Dear colleague,

The charge state of your Ge/SiGe hole dot is written into the transmission $T$ of the hole quantum point contact beside it. If a change of the dot charge shifts $T$ by a small $\delta T$, partition noise in the contact sets the detection time

$$t_m=\frac{h\,T(1-T)}{2eV\,(\delta T)^2}.$$

Below I derive this twice, first by counting holes and then from the current correlator. After that I list what each route assumes and put in numbers for a model sensor.

## Conventions

The contact has one open subband whose two Kramers-degenerate states, labelled $\sigma$, are transmitted with the same probability $T$, where $0<T<1$, and do not mix. I call this a spin-degenerate channel. Holes are treated as fermions of charge $+e$, with energies $\varepsilon$ counted upward for holes. The source (L) is at voltage $V>0$ relative to the drain (R), so its hole electrochemical potential lies $eV$ above that of the drain, which I set to zero. The temperature is $\Theta$, since $T$ is taken.

Spin-to-charge conversion is complete before the measurement starts, and the dot charge stays fixed while you record. The two charge states correspond to transmissions $T$ and $T+\delta T$.

You record the transferred charge $Q$ for a time $t$. The time $t_m$ is defined by

$$\big(\langle Q\rangle_{T+\delta T}-\langle Q\rangle_T\big)^2=\operatorname{Var}Q .$$

The variance is taken at $T$. At $T+\delta T$ the factor $T(1-T)$ changes by $(1-2T)\delta T-(\delta T)^2$. This is a small fraction of $T(1-T)$ when

$$\eta\equiv\frac{|\delta T|}{T(1-T)}\ll1 ,$$

because $|1-2T|\le1$ and $(\delta T)^2\le|\delta T|$. That inequality is the meaning of "small $\delta T$" throughout.

## First derivation: counting holes

**How many holes arrive.** Take $\Theta=0$ and impose periodic boundary conditions in the arrival time $\tau$ over an interval $t$. The incoming states of one $\sigma$ are then

$$u_k(\tau)=\frac{1}{\sqrt t}\,e^{-i\varepsilon_k\tau/\hbar},\qquad \varepsilon_k=\frac{kh}{t}.$$

Choose $t$ so that $M=eVt/h$ is an integer. The bias window $0\le\varepsilon<eV$ then contains the $M$ states $k=0,\dots,M-1$. Those coming from the source are filled, and those coming from the drain are empty.

To see these holes as successive attempts, combine the states into packets,

$$w_n=\frac1{\sqrt M}\sum_{k=0}^{M-1}e^{2\pi ikn/M}u_k,\qquad n=0,\dots,M-1 .$$

Their overlaps are

$$\langle w_m|w_n\rangle=\frac1M\sum_{k=0}^{M-1}e^{2\pi ik(n-m)/M}=\delta_{mn},$$

so the $w_n$ are an orthonormal basis of the same $M$-dimensional space. Summing the geometric series gives the arrival density

$$|w_n(\tau)|^2=\frac{1}{Mt}\,\frac{\sin^2(\pi Mx)}{\sin^2(\pi x)},\qquad x=\frac{\tau}{t}-\frac nM .$$

Packet $n$ peaks at $\tau=nt/M=nh/(eV)$ and vanishes at the peak times of the other packets. A unitary change of basis multiplies a filled Slater determinant by a phase factor, so the state with all $u_k$ filled is the state with all $w_n$ filled. One hole therefore arrives per time $h/(eV)$ and per $\sigma$. Both values of $\sigma$ together make

$$N=2M=\frac{2eVt}{h}$$

attempts.

**What happens to each hole.** Let the transmission amplitude $\mathsf t$ and the reflection amplitude $\mathsf r$ be independent of energy across the window, with $|\mathsf t|^2=T$ and $|\mathsf r|^2=1-T$. A packet then keeps its shape and splits between the two outgoing leads. With $c^\dagger_{L,n\sigma}$ and $c^\dagger_{R,n\sigma}$ creating a hole in the outgoing packet of each lead, the outgoing state in the window is

$$|\Psi\rangle=\prod_{n,\sigma}\left(\mathsf r\,c^\dagger_{L,n\sigma}+\mathsf t\,c^\dagger_{R,n\sigma}\right)|0\rangle .$$

Each factor acts on its own pair of orthogonal outgoing modes. The numbers $X_{n\sigma}$ of holes found in the drain packets are therefore independent. Each is 1 with probability $T$ and 0 with probability $1-T$.

States below the window are filled from both sides. Unitarity of the scattering then fills both outgoing modes at each such energy. As many holes leave towards the drain as came from it, and the net transfer is zero without fluctuation.

**Mean and variance.** Since $X^2=X$, each attempt has mean $T$ and variance $T-T^2$. The total $n_R=\sum X_{n\sigma}$ is binomial, with

$$\langle n_R\rangle=NT,\qquad \operatorname{Var}n_R=NT(1-T).$$

The mean reproduces the Landauer current $eNT/t=2e^2VT/h$.

**The detection time.** The dot charge shifts the mean count by $N\delta T$. The criterion reads

$$N^2(\delta T)^2=NT(1-T)\quad\Longrightarrow\quad N_m=\frac{T(1-T)}{(\delta T)^2}.$$

With $N_m=2eVt_m/h$ this gives

$$t_m=\frac{h}{2eV}\,N_m=\frac{h\,T(1-T)}{2eV(\delta T)^2}.$$

The restriction to integer $M$ costs little. Rounding $M$ shifts the time by less than $h/(eV)$, which is a fraction $2/N_m$ of $t_m$. In terms of $\eta$,

$$N_m=\frac{1}{\eta^2T(1-T)}\ge\frac4{\eta^2},$$

so small $\eta$ guarantees many attempts.

## Second derivation: the current correlator

This route needs neither packets nor a count of attempts. It takes the noise from the current operator and the Fermi functions of the two reservoirs, at finite temperature.

**From correlator to variance.** Let $I(\tau)$ be the recorded current, $\delta I=I-\langle I\rangle$, and

$$C(s)=\tfrac12\langle\delta I(s)\delta I(0)+\delta I(0)\delta I(s)\rangle .$$

The recording chain is a noiseless linear filter with unit response at zero frequency, and it makes $C$ absolutely integrable. For a stationary current,

$$\operatorname{Var}Q=\int_0^t\!\!\int_0^t C(\tau-\tau')\,d\tau\,d\tau'=\int_{-t}^{t}(t-|s|)\,C(s)\,ds .$$

Dividing by $t$ and letting $t$ grow gives

$$\frac{\operatorname{Var}Q}{t}\longrightarrow S\equiv\int_{-\infty}^{\infty}C(s)\,ds .$$

Here $S$ is the two-sided spectral density at zero frequency. The one-sided density is $2S$. If you read noise from an analyser with the one-sided convention, halve it before using the formulas below.

**The current operator.** Let $a_{\alpha\sigma}(\varepsilon)$ annihilate an incoming hole from lead $\alpha=L,R$, normalised by

$$\{a_{\alpha\sigma}(\varepsilon),a^\dagger_{\beta\sigma'}(\varepsilon')\}=\delta_{\alpha\beta}\,\delta_{\sigma\sigma'}\,\delta(\varepsilon-\varepsilon').$$

The outgoing operator in the drain is $b_{R\sigma}=\mathsf t\,a_{L\sigma}+\mathsf r'a_{R\sigma}$, with $|\mathsf r'|^2=1-T$. The current towards the drain is $e$ times the outgoing minus the incoming flux there. At low frequency, before the filter,

$$I(\tau)=\frac eh\sum_{\sigma\alpha\beta}\int\!\!\int d\varepsilon\,d\varepsilon'\,e^{i(\varepsilon-\varepsilon')\tau/\hbar}A_{\alpha\beta}\,a^\dagger_{\alpha\sigma}(\varepsilon)a_{\beta\sigma}(\varepsilon').$$

Inserting $b_{R\sigma}$ gives the coefficients

$$A_{LL}=T,\quad A_{RR}=|\mathsf r'|^2-1=-T,\quad A_{LR}=\mathsf t^*\mathsf r'=A_{RL}^* ,$$

and hence $|A_{LR}|^2=T(1-T)$.

**The mean.** The reservoirs give $\langle a^\dagger_{\alpha\sigma}(\varepsilon)a_{\beta\sigma'}(\varepsilon')\rangle=\delta_{\alpha\beta}\delta_{\sigma\sigma'}\delta(\varepsilon-\varepsilon')f_\alpha(\varepsilon)$, where

$$f_L=\frac1{e^{(\varepsilon-eV)/k\Theta}+1},\qquad f_R=\frac1{e^{\varepsilon/k\Theta}+1}.$$

Since $\int(f_L-f_R)\,d\varepsilon=eV$,

$$\langle I\rangle=\frac{2e}{h}\,T\int(f_L-f_R)\,d\varepsilon=\frac{2e^2}{h}\,TV .$$

The two dot charges are therefore separated in current by

$$\Delta I=\frac{2e^2V}{h}\,\delta T .$$

**The noise.** For non-interacting holes, Wick's theorem pairs the four operators of the correlator. After subtraction of the mean, one pairing remains. It gives each $(\alpha,\beta)$ the weight $|A_{\alpha\beta}|^2f_\alpha(\varepsilon)[1-f_\beta(\varepsilon')]$. The integral over $s$ supplies $h\,\delta(\varepsilon-\varepsilon')$, and both operator orders give the same integral by stationarity. The unit filter response leaves this zero-frequency value unchanged. The sum over $\sigma$ contributes a factor 2:

$$S=\frac{2e^2}{h}\int d\varepsilon\,\Big\{T^2\big[f_L(1-f_L)+f_R(1-f_R)\big]+T(1-T)\big[f_L(1-f_R)+f_R(1-f_L)\big]\Big\}.$$

Two integrals are needed. The first follows from $f(1-f)=-k\Theta\,df/d\varepsilon$:

$$\int f_\alpha(1-f_\alpha)\,d\varepsilon=k\Theta .$$

For the second, direct substitution of the Fermi functions gives

$$f_L(1-f_R)+f_R(1-f_L)=(f_L-f_R)\coth\frac{eV}{2k\Theta},$$

whose integral is $eV\coth(eV/2k\Theta)$. Therefore

$$S=\frac{2e^2}{h}\left[2k\Theta\,T^2+T(1-T)\,eV\coth\frac{eV}{2k\Theta}\right].$$

At $V=0$ this becomes $2k\Theta\,(2e^2T/h)$, the Johnson–Nyquist noise of the conductance $2e^2T/h$ in the two-sided convention.

**The detection time.** The criterion is now $(\Delta I\,t)^2=St$, so $t=S/(\Delta I)^2$. Inserting both quantities,

$$t_m(\Theta)=\frac{h\,T(1-T)}{2eV(\delta T)^2}\;\rho,\qquad \rho=\coth\frac{eV}{2k\Theta}+\frac{2T}{1-T}\,\frac{k\Theta}{eV}.$$

For $eV/k\Theta\to\infty$ at fixed $T<1$, $\rho\to1$ and the result of the first derivation returns.

The second term of $\rho$ sharpens the condition on the bias. Besides $eV\gg k\Theta$ you need

$$eV\gg\frac{2T}{1-T}\,k\Theta .$$

Close to a conductance plateau, where $1-T$ is small, this is the stricter demand. Partition noise vanishes there as $T\to1$, while the thermal term stays.

## What each route assumes

Both routes share these premises:

- The holes in the contact do not interact with one another.
- Both Kramers states have the same $T$, and $T$ is constant over the energies that contribute.
- The shift is small, $|\delta T|\ll T(1-T)$.
- The dot charge is fixed during the record, and no noise is added by the amplifier or by fluctuating charges nearby.

They differ in the rest:

| | Counting holes | Current correlator |
|---|---|---|
| Reservoirs | $\Theta=0$, sharply filled window | Fermi functions at $\Theta>0$ |
| Record | periodic interval with integer $eVt/h$ | sharp interval, long compared with the decay time of $C(s)$ |
| Recorder | ideal hole counter | linear filter, unit response at zero frequency |
| Main tool | independent binary outcomes | Wick's theorem |
| Output | full binomial distribution | mean and variance, including thermal noise |

The factor 2 in the denominator of $t_m$ enters differently in the two routes. In the first, it doubles the attempt rate. In the second, it doubles both $S$ and $\Delta I$, and the ratio $S/(\Delta I)^2$ keeps one factor $1/2$. If a magnetic field leaves a single transmitted state in the window, with the other fully reflected, the same steps give twice the time at equal $V$, $T$ and $\delta T$.

## Numbers for a model sensor

Take a bias of 0.5 mV and a hole temperature of 0.1 K. I assume $T=$ 0.4 and $\delta T=$ 0.02; the times below are those of this model, not of a measured device.

| Quantity | Value |
|---|---|
| Bias ratio $eV/k\Theta$ | 58.0 |
| Mean current $\langle I\rangle$ | 15.5 nA |
| Current separation $\Delta I$ | 0.775 nA |
| Attempts needed $N_m$ | 600 |
| Detection time $t_m$ | 2.48 ns |
| Thermal factor $\rho$ | 1.023 |
| Smallness parameter $\eta$ | 0.0833 |

The second route requires a decay time of $C(s)$, filter response included, that is short compared with $t_m$.

The detection time $t_m(\Theta)$ is plotted against the bias $V$, together with its zero-temperature limit $t_m$, for fixed $T=$ 0.4, $\delta T=$ 0.02 and a hole temperature of 0.1 K. At the model sensor's bias of 0.5 mV the two curves nearly coincide. Towards $eV=k\Theta$ and below, thermal noise lifts the full result well above the limit.

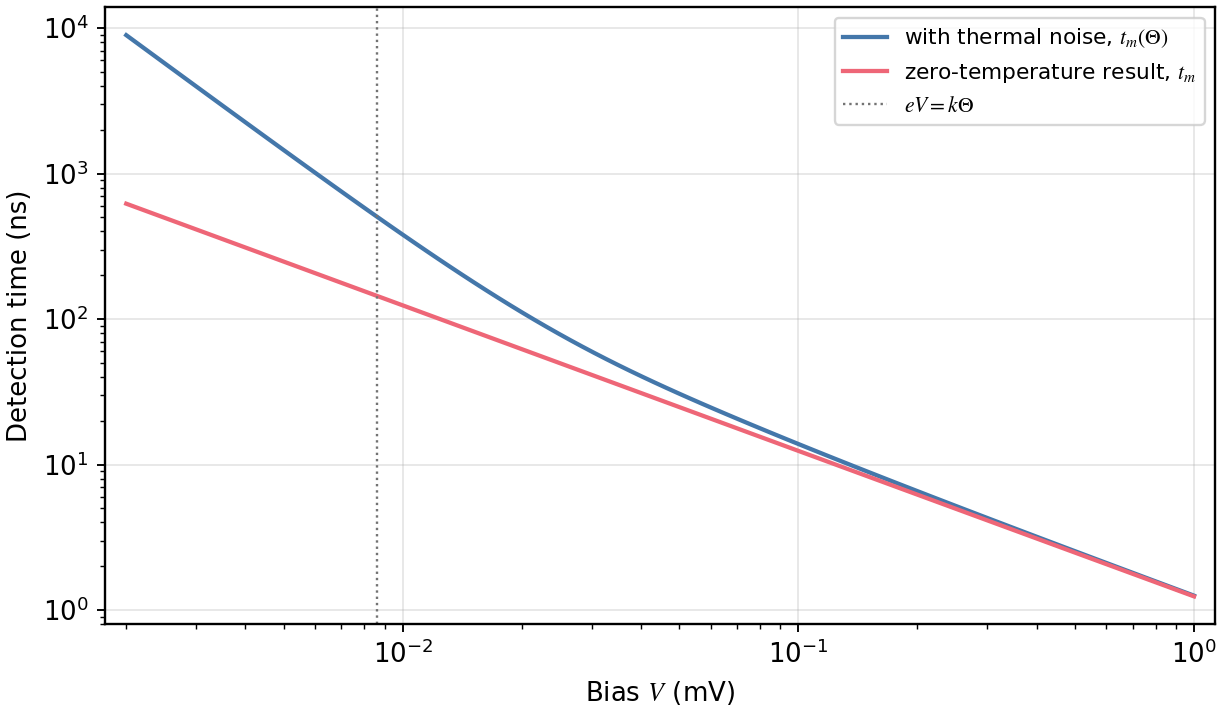

**From $t_m$ to a reliable reading.** At time $t$ the separation in units of the standard deviation is

$$\kappa=\frac{N|\delta T|}{\sqrt{NT(1-T)}}=\sqrt{\frac{t}{t_m}} .$$

By the de Moivre–Laplace theorem, the binomial counts become Gaussian as $\delta T\to0$ at fixed $\kappa$, with equal widths for the two charge states. A threshold midway between the means lies $\kappa/2$ standard deviations from each, so either state is misread with probability

$$p=\tfrac12\operatorname{erfc}\frac{\kappa}{2\sqrt2}.$$

At $t=t_m$ this is 0.309, so $t_m$ is a unit of time for the readout and not yet the length of a reliable one. For $\kappa=$ 6 the record lasts $\kappa^2t_m=$ 89.3 ns, and the Gaussian error is 0.00135.

**Where to set the contact.** Suppose the constriction is a saddle with

$$T=\frac1{1+e^{-u}},\qquad u=\frac{E-U}{w},$$

where $E$ is the hole energy, $U$ the barrier height and $w\gg eV$ an energy width, so that $T$ is nearly constant over the window. A change of the dot charge moves $U$ by $\delta U$ and hence $u$ by $\delta u=-\delta U/w$. From $dT/du=T(1-T)$ follows $\delta T=T(1-T)\,\delta u$ to first order, and

$$t_m=\frac{h}{2eV\,T(1-T)\,(\delta u)^2}.$$

At fixed $V$ and $\delta u$ this is shortest where $T(1-T)$ is largest, at $T=1/2$, with the value $2h/[eV(\delta u)^2]$. The model sensor above has $|\delta u|=\eta$. Moving its gate to $T=1/2$ at the same $\delta u$ shortens the detection time from 2.48 ns to 2.38 ns.